## Viscosity of a gas of molecules repelling as an inverse power

Nitrogen in a furnace between 300 K and 1000 K is represented here by a model gas: identical classical point centres of mass $m$, without internal states, with the pair potential

$$V(r)=\frac{C}{r^{s}},\qquad C>0 .$$

The viscosity $\mu$ is defined by $P_{xy}=-\mu G$ for the flow $u_x=Gy$, where $P_{xy}$ is the flux of $x$-momentum in the $y$-direction. The number density is $n$. At temperature $T$ the potential has one thermal length, the distance at which the pair energy equals $k_BT$:

$$\ell(T)=\left(\frac{C}{k_BT}\right)^{1/s}.$$

The result to be derived is that, in the dilute gas,

$$\boxed{\;\mu=a_s\,\frac{\sqrt{mk_BT}}{\ell^2}=a_s\sqrt{mk_BT}\left(\frac{k_BT}{C}\right)^{2/s}\propto T^{\,1/2+2/s}\;}$$

with a positive number $a_s$ that depends on $s$ alone. The first derivation works with the Boltzmann equation and requires $s>1$. The second works with the motion of all molecules at once and requires $s>3$.

## First derivation: scaling of the collision integral

### The deflection angle

Two molecules approach with relative speed $g$ and impact parameter $b$. Their reduced mass is $m/2$, so the energy of relative motion is $E=mg^2/4$. Conservation of energy and angular momentum gives, with $u=b/r$, the deflection angle

$$\chi=\pi-2\int_0^{u_0}\frac{du}{\sqrt{1-u^2-(u/\beta)^s}},\qquad \beta=b\left(\frac{E}{C}\right)^{1/s},$$

where $u_0$ is the positive zero of the radicand. Energy and impact parameter enter through $\beta$ alone.

Set $y=1-u_0^2$ and $u=u_0x$. The condition at the turning point is $(u_0/\beta)^s=y$, and therefore

$$\chi=\pi-2\sqrt{1-y}\int_0^1\frac{dx}{\sqrt{1-x^2+y\,(x^2-x^s)}},\qquad \beta^2=(1-y)\,y^{-2/s}.$$

Distant collisions have $y\to0$ and $y\simeq\beta^{-s}$. Expansion to first order in $y$ gives

$$\chi\simeq y\left[\frac{\pi}{2}+\int_0^1\frac{x^2-x^s}{(1-x^2)^{3/2}}\,dx\right].$$

Since $(1-x^2)^{-3/2}$ is the derivative of $x/\sqrt{1-x^2}$, integration by parts turns the bracket into

$$c_s=s\int_0^1\frac{x^s\,dx}{\sqrt{1-x^2}}=\sqrt\pi\,\frac{\Gamma\!\left(\frac{s+1}{2}\right)}{\Gamma\!\left(\frac s2\right)}>0 .$$

Thus $\chi\simeq c_s\beta^{-s}$ at large $\beta$. The cross-section that governs the transfer of shear stress is

$$Q(E)=2\pi\int_0^\infty\sin^2\!\chi\;b\,db=2\pi A_s\left(\frac CE\right)^{2/s},\qquad A_s=\int_0^\infty\sin^2\!\chi(\beta)\,\beta\,d\beta .$$

At large $\beta$ the integrand of $A_s$ falls as $\beta^{1-2s}$. At small $\beta$ it is bounded by $\beta$. Hence $A_s$ is finite if and only if $s>1$.

### The Boltzmann equation in thermal units

Let $\mathbf c=\mathbf v-\mathbf u$ be the velocity relative to the flow, and write $f=f_0(1+\varphi)$ with

$$f_0=n\left(\frac{m}{2\pi k_BT}\right)^{3/2}e^{-mc^2/2k_BT}.$$

Density and temperature are uniform and the flow is steady to first order in $G$. The streaming term $v_y\,\partial f_0/\partial y$ then equals $f_0\,(mG/k_BT)\,c_xc_y$. The Boltzmann equation to first order in $G$ is

$$\frac{mG}{k_BT}\,c_xc_y=-\int d^3c_1\,f_0(c_1)\int g\,b\,db\,d\epsilon\,\left(\varphi+\varphi_1-\varphi'-\varphi_1'\right).$$

Here $\epsilon$ is the azimuth of the collision plane, the index 1 marks the partner, and primes mark velocities after the collision.

Measure velocities in units of $v_T=\sqrt{2k_BT/m}$, so that $\mathbf c=v_T\mathbf w$ and $g=v_T\eta$ with $\eta=|\mathbf w-\mathbf w_1|$. Then $E=k_BT\,\eta^2/2$ and

$$b\,db=\ell^2\left(\frac{2}{\eta^2}\right)^{2/s}\beta\,d\beta .$$

With $M(w)=\pi^{-3/2}e^{-w^2}$ the equation becomes

$$2G\,w_xw_y=-n\,v_T\,\ell^2\,\mathcal L\varphi,$$

$$\mathcal L\varphi=2^{2/s}\int d^3w_1\,M(w_1)\int\beta\,d\beta\,d\epsilon\;\eta^{\,1-4/s}\left(\varphi+\varphi_1-\varphi'-\varphi_1'\right).$$

The operator $\mathcal L$ contains neither temperature, nor density, nor $C$, nor $m$. For smooth $\varphi$, the terms of first order in a small deflection cancel on integration over $\epsilon$. The rest is of order $\chi^2$, so the integral over $\beta$ converges for $s>1$, as before.

Let $\Phi$ solve $\mathcal L\Phi=w_xw_y$. The right side is orthogonal, with weight $M$, to the conserved quantities $1$, $\mathbf w$ and $w^2$, as solvability requires. Then $\varphi=-2G\Phi/(nv_T\ell^2)$, and the momentum flux is

$$P_{xy}=m\int c_xc_y f\,d^3c=nmv_T^2\int M\,w_xw_y\,\varphi\,d^3w=-\frac{2mv_T}{\ell^2}\,K_s\,G,$$

$$K_s=\int M\,w_xw_y\,\Phi\,d^3w .$$

The density has cancelled. Since $mv_T=\sqrt{2mk_BT}$,

$$\mu=2\sqrt2\,K_s\,\frac{\sqrt{mk_BT}}{\ell^2},$$

which is the boxed law with $a_s=2\sqrt2\,K_s$. No trial form for the velocity distribution has entered the exponent.

### Sign and size of the coefficient

Exchange of the partners and reversal of the collision give, for any admissible $\psi$,

$$(\psi,\mathcal L\psi)\equiv\int M\psi\,\mathcal L\psi\,d^3w=\frac{2^{2/s}}4\int MM_1\,\eta^{1-4/s}\,(\psi+\psi_1-\psi'-\psi_1')^2\,\beta\,d\beta\,d\epsilon\,d^3w\,d^3w_1\ge0 .$$

The form vanishes for conserved quantities. Because $\Phi$ is not one of them, $K_s=(\Phi,\mathcal L\Phi)>0$. The Cauchy–Schwarz inequality for this form gives

$$K_s\ge\frac{(\psi,w_xw_y)^2}{(\psi,\mathcal L\psi)} .$$

Take $\psi=w_xw_y$. The numerator is $(1/4)^2$. In the denominator the centre-of-mass part cancels, and

$$\psi+\psi_1-\psi'-\psi_1'=\frac{\eta^2}{2}\,(n_xn_y-n_x'n_y'),$$

where $\mathbf n$ and $\mathbf n'$ are the directions of relative velocity before and after the collision. The average of $n_x'n_y'$ over $\epsilon$ is $\tfrac12(3\cos^2\chi-1)\,n_xn_y$, and the average of $(n_xn_y)^2$ over directions is $1/15$. The squared difference in parentheses therefore averages to $\tfrac15\sin^2\chi$, and

$$(\psi,\mathcal L\psi)=\frac{\pi}{40}\,2^{2/s}A_s\,\langle\eta^{5-4/s}\rangle .$$

The vector $\mathbf w-\mathbf w_1$ has the normalised density $(2\pi)^{-3/2}e^{-\eta^2/2}$. Its moment yields

$$(\psi,\mathcal L\psi)=\frac{\sqrt{2\pi}}5\,A_s\,\Gamma\!\left(4-\frac2s\right).$$

The viscosity thus has the lower bound

$$\mu\ge\mu_1=\frac{5}{8\sqrt\pi\,A_s\,\Gamma(4-2/s)}\,\frac{\sqrt{mk_BT}}{\ell^2},$$

with the same power of temperature as $\mu$ itself.

## Second derivation: similarity of the many-body motion

### Reduced equations of motion

Consider $N$ molecules in a periodic cube of volume $\mathcal V$, with zero total momentum and the Hamiltonian

$$H=\sum_i\frac{p_i^2}{2m}+\sum_{i<j}\frac{C}{r_{ij}^{s}} .$$

Take $s>3$, so that the energy of one molecule with a uniform distribution of distant neighbours, proportional to $\int^\infty r^{2-s}dr$, converges. Introduce the units

$$r=\ell\,q,\qquad p=\sqrt{mk_BT}\;\pi,\qquad t=t_0\tau,\qquad t_0=\ell\sqrt{\frac{m}{k_BT}} ,$$

where $\pi$ with a particle index denotes a reduced momentum. Hamilton's equations become

$$\frac{d\mathbf q_i}{d\tau}=\boldsymbol\pi_i,\qquad \frac{d\boldsymbol\pi_i}{d\tau}=\sum_{j\ne i}\frac{s\,\mathbf q_{ij}}{q_{ij}^{\,s+2}} .$$

The step that uses the power law is $C/\ell^s=k_BT$: it removes $C$ from the force. The canonical weight also loses its parameters, since

$$\frac{H}{k_BT}=\sum_i\frac{\pi_i^2}{2}+\sum_{i<j}\frac1{q_{ij}^{\,s}} .$$

For fixed $s$, two equilibrium gases with the same reduced density $n\ell^3$ consequently have the same statistical ensemble of reduced trajectories in the limit $N\to\infty$.

### Viscosity from stress fluctuations

The Green–Kubo theorem of linear response gives

$$\mu=\frac{\mathcal V}{k_BT}\int_0^\infty\langle P_{xy}(0)P_{xy}(t)\rangle\,dt,$$

$$P_{xy}=\frac1{\mathcal V}\left[\sum_i\frac{p_{ix}p_{iy}}m+\sum_{i<j}\frac{sC\,x_{ij}y_{ij}}{r_{ij}^{\,s+2}}\right].$$

The limit $N\to\infty$ at fixed $n$ is taken before the time integral is extended to infinity. Both terms in the bracket carry the energy unit $k_BT$. With $\hat{\mathcal V}=\mathcal V/\ell^3$, the stress is $P_{xy}=(k_BT/\ell^3)\,\Pi$, where

$$\Pi=\frac{1}{\hat{\mathcal V}}\left[\sum_i\pi_{ix}\pi_{iy}+\sum_{i<j}\frac{s\,q_{ij,x}\,q_{ij,y}}{q_{ij}^{\,s+2}}\right].$$

Insertion into the time integral gives

$$\mu=\frac{\hat{\mathcal V}\ell^3}{k_BT}\left(\frac{k_BT}{\ell^3}\right)^2t_0\int_0^\infty\langle\Pi(0)\Pi(\tau)\rangle\,d\tau
=\frac{\sqrt{mk_BT}}{\ell^2}\,F_s(n\ell^3),$$

$$F_s(n\ell^3)=\lim_{N\to\infty}\hat{\mathcal V}\int_0^\infty\langle\Pi(0)\Pi(\tau)\rangle\,d\tau,$$

with the stated order of limits understood. This relation holds at any density at which the Green–Kubo integral converges.

### The dilute limit

Suppose that $F_s$ tends to a finite positive number $F_s(0^+)$ as its argument tends to zero. Then

$$\mu\to F_s(0^+)\,\frac{\sqrt{mk_BT}}{\ell^2}=F_s(0^+)\sqrt{mk_BT}\left(\frac{k_BT}{C}\right)^{2/s},$$

which is again the boxed law, now with $a_s=F_s(0^+)$. No collision integral, cross-section or deflection angle has been used.

The relation before the limit also shows how density changes the exponent. At fixed $n$ the reduced density $\nu=n\ell^3$ varies as $T^{-3/s}$. Where $F_s$ is differentiable,

$$\left(\frac{\partial\ln\mu}{\partial\ln T}\right)_n=\frac12+\frac2s-\frac3s\,\frac{d\ln F_s}{d\ln\nu} .$$

The last term vanishes wherever $F_s$ is independent of density.

## Two special cases and the furnace interval

**The case $s=4$.** The factor $\eta^{1-4/s}$ in $\mathcal L$ equals 1, so the rate of collisions in a given interval of $\beta$ does not depend on relative speed. The exponent is 1, and $\mu\propto T$.

**Hard spheres.** Write $C=\varepsilon d^{\,s}$ and let $s\to\infty$ at fixed $\varepsilon>0$ and $d$. The potential tends to zero for $r>d$ and to infinity for $r<d$, while $\ell=d(\varepsilon/k_BT)^{1/s}\to d$. The length no longer depends on temperature, and $\mu\propto\sqrt T$. For hard spheres $\sin^2\chi=4\beta^2(1-\beta^2)$ with $\beta=b/d<1$, so $A_\infty=1/3$ and the lower bound becomes

$$\mu_1=\frac{5}{16\sqrt\pi}\,\frac{\sqrt{mk_BT}}{d^2}.$$

For the nitrogen model take $m=$ 28 amu, an assumed exponent $s=$ 10, and an assumed thermal length $\ell=$ 0.35 nm at 300 K. The factor by which the viscosity grows from 300 K to 1000 K follows from the exponent alone:

| $s$ | exponent of $T$ | viscosity ratio |
|---|---|---|
| 4 | 1 | 3.33 |
| 6 | 5/6 | 2.73 |
| 10 | 7/10 | 2.32 |
| hard spheres | 1/2 | 1.83 |

The lower bound on the viscosity also needs $A_s$. In terms of $y$,

$$A_s=\frac12\int_0^1\sin^2\!\chi\left[y^{-2/s}+\frac2s(1-y)\,y^{-2/s-1}\right]dy .$$

For $s=10$ the identity $x^2-x^{10}=(1-x^2)(x^2+x^4+x^6+x^8)$ and the substitution $x=\sin\theta$ remove the endpoint singularity from $\chi$. Quadrature gives $A_{10}=$ 0.440. The bound $\mu_1$ is then 1.94 × 10⁻⁵ Pa s at 300 K and 4.49 × 10⁻⁵ Pa s at 1000 K. These values belong to the model with its assumed parameters.

The viscosity of the dilute gas, divided by its value at 300 K, is plotted against temperature for $s=4$, $s=6$, $s=$ 10 and hard spheres, with $s$ held fixed along each curve. The softer the repulsion, the faster the viscosity grows: the curve for $s=4$ is a straight line, and the one for hard spheres rises least.

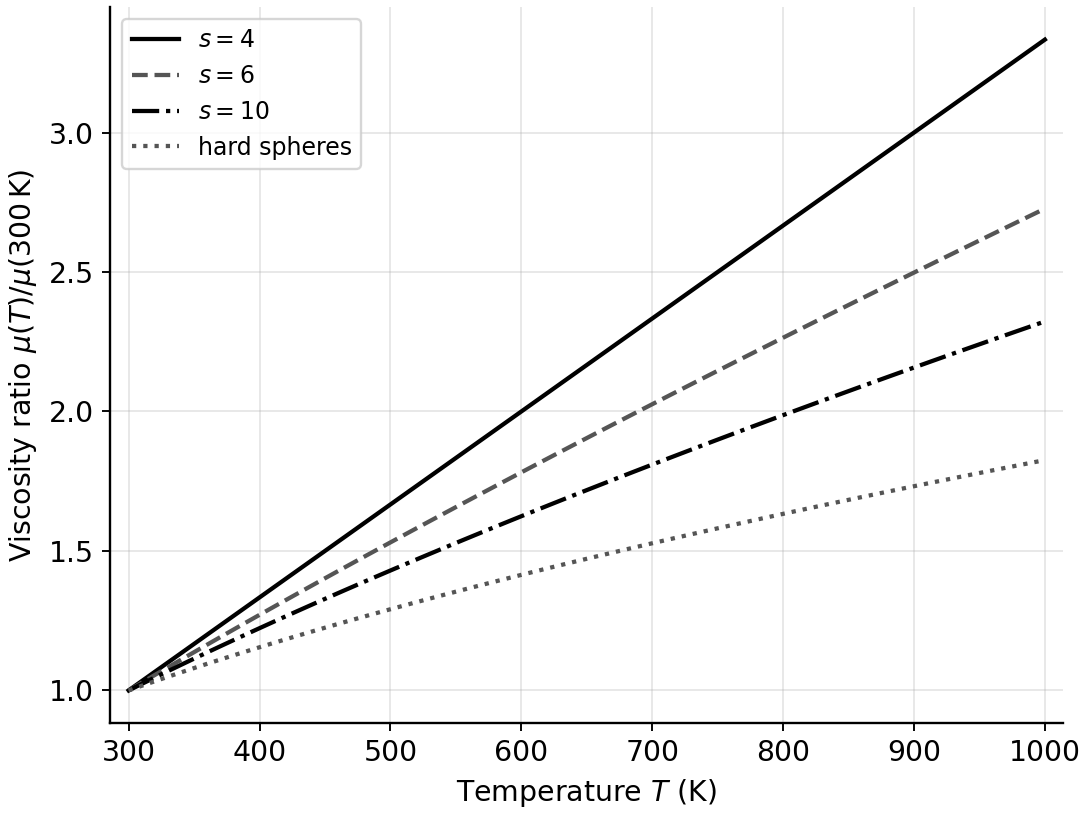

At a pressure of 100 kPa and 300 K, the ideal-gas density gives $n\ell^3=$ 0.00104. At constant pressure $n\propto T^{-1}$ and $\ell^3\propto T^{-3/s}$, so the reduced density falls further as the gas is heated.

## What each route assumes

Both routes assume classical motion, identical molecules without internal states, a pure inverse-power repulsion, and a response linear in the velocity gradient. They differ in the following premises.

**Collision-integral route.**

- Molecules meet in isolated binary collisions, and their velocities before a collision are uncorrelated. These premises give the Boltzmann equation.
- The exponent satisfies $s>1$, which makes the transport cross-section finite.
- The equation $\mathcal L\Phi=w_xw_y$ has a solution with finite $K_s$.

Independence of density is a consequence here. The route also yields an explicit lower bound on the coefficient.

**Similarity route.**

- The many-body system has a thermodynamic limit, for which $s>3$ was taken.
- The Green–Kubo theorem applies, and its time integral converges.
- The reduced viscosity $F_s$ has a finite positive limit at vanishing density.

Independence of density in the dilute gas is a premise here. In return, the route assumes no uncorrelated collisions, and its scaling relation extends to finite density.

Where both sets of premises hold, the two coefficients describe the same viscosity, and $F_s(0^+)=2\sqrt2\,K_s$.